# One photon, one missed target

A photon leaves an optical fibre, crosses a gap filled with index-matching gel and meets a second, identical guide whose axis lies a distance $d$ to the side. Both guides have Gaussian modes of radius $w = 5$ µm. The calculated loss $L$ gives the photon's chance of entering the second guide, $\eta = 10^{-L/10}$. Reflections are neglected.

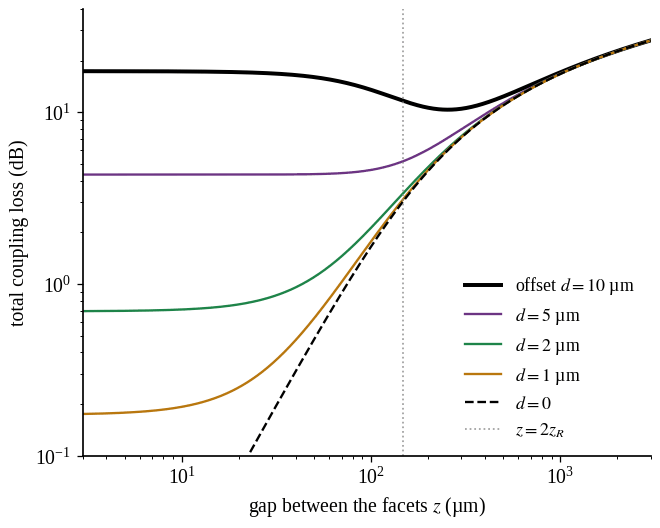

## Crossing the gap

**1. The offset is 10 µm and the facets almost touch. What is the photon's chance?**

The thick black curve starts near 17 dB, so $\eta \approx 10^{-1.7} \approx 0.02$: one photon in fifty. Real fibre modes have longer tails than Gaussians, so this number belongs to the model.

**2. Now pull the facets apart. Why does the chance first improve?**

Diffraction widens the photon's wave on the way, and more of it reaches the displaced guide. At the lowest point of the thick curve, the loss is close to 10 dB: one photon in ten enters, five times as many as before. Beyond that, the wave is spread so thinly that the guide catches less and less of it.

## Finding the turning point

**3. What sets the best gap?**

With aligned axes, the chance would be $\kappa = 1/[1+(z/2z_R)^2]$, where $z_R$ is the Rayleigh length, over which the beam's area doubles. Spreading also weakens the offset penalty, giving

$$\eta = \kappa\, e^{-\kappa d^2/w^2}.$$

Setting $d\eta/d\kappa = 0$ gives $\kappa = w^2/d^2 = 1/4$, hence $z = \sqrt3 \times 2z_R$. Check it: read the gap at the minimum and divide it by the gap at the dotted line.

**4. How small can the offset be before widening the gap stops helping?**

Since $\kappa$ cannot exceed 1, a dip needs $d > w$. The purple curve is the borderline case, $d = w$. Put $\kappa = 1-\varepsilon$: then $-\ln\eta = \kappa - \ln\kappa \approx 1 + \varepsilon^2/2$. The gain and the cost of spreading cancel to first order in $\varepsilon$, which is why this curve stays level for so long.